You can get $u$, the electrochemical potential measured from the Dirac point, at any place on the teal curve, even where no label gives it. Follow one graphene sheet: charge it cold until $u=50$ meV, cut it off so that its net charge stays fixed, then warm it. The curves are calculated for ideal conical bands, with independent electrons and a uniform potential.

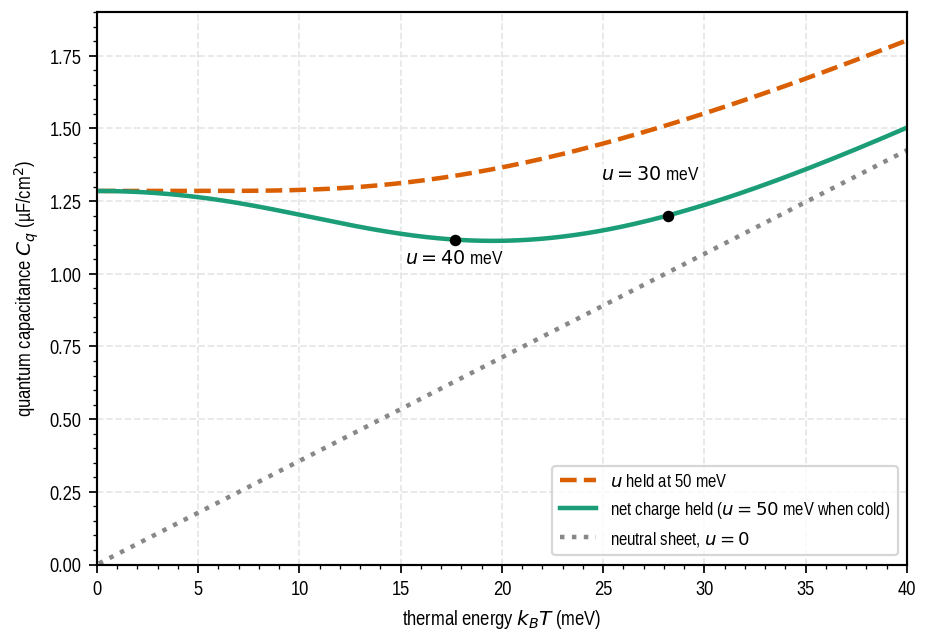

Start at the left and move right to 10 meV. The orange sheet, whose $u$ is held, hardly changes, while yours loses capacitance. So the loss comes from $u$ sliding down. Graphene has more states the further you go from the Dirac point, so at fixed $u$ warming would increase the net charge. Your sheet can't take any in, so $u$ has to drop.

Beyond about 20 meV, teal turns upward. Heat at fixed $u$ raises the capacitance, as orange shows, and that gain now outruns the loss from the falling $u$. Teal also closes in on the grey neutral sheet, because $u$ is shrinking compared with $k_BT$. Grey itself isn't zero because thermally excited electrons and holes cancel in charge but add in capacitance.

That grey curve is your ruler. In this model

$$C_q=\frac{4k_BT}{\pi v^2}\ln\left[2\cosh\frac{u}{2k_BT}\right],$$

where $v$ is the slope of the cones (units with $e=\hbar=1$). Divide the teal height by the grey height at the same temperature and call the ratio $R$. The prefactor cancels, $v$ included, leaving

$$u=2k_BT\,\operatorname{arcosh}\left(2^{R-1}\right).$$

**Test it on the right-hand dot.** It sits at about 28 meV, with teal at 1.20 and grey at 1.00, so $R=1.20$. Then $2^{0.20}=1.149$, its arcosh is 0.54, and $u=2\times28\times0.54\approx30$ meV. That matches the label.

**Now use it where there is no label.** Find the temperature at which teal climbs back to the height it had when cold. Read the grey height directly below and repeat the sum. You should land somewhere around 26 to 29 meV.

So your sheet has the same capacitance as at the start, the same net charge, and little more than half the original $u$. That settles one decision: don't convert a capacitance into $u$ without knowing the temperature.

The figure also helps with a second one: did a sheet keep its charge or its $u$ during warming? Compare its cold capacitance with the value at $k_BT=0.4$ times its cold $u$, which is 20 meV here. A fall points to held charge, a rise to held $u$. The same fraction works for other starting values, because ideal cones have no energy scale of their own.

One caution for real samples: if the potential varies from patch to patch, the neutral sheet's capacitance lies above the grey line, and this ruler no longer gives you a single $u$.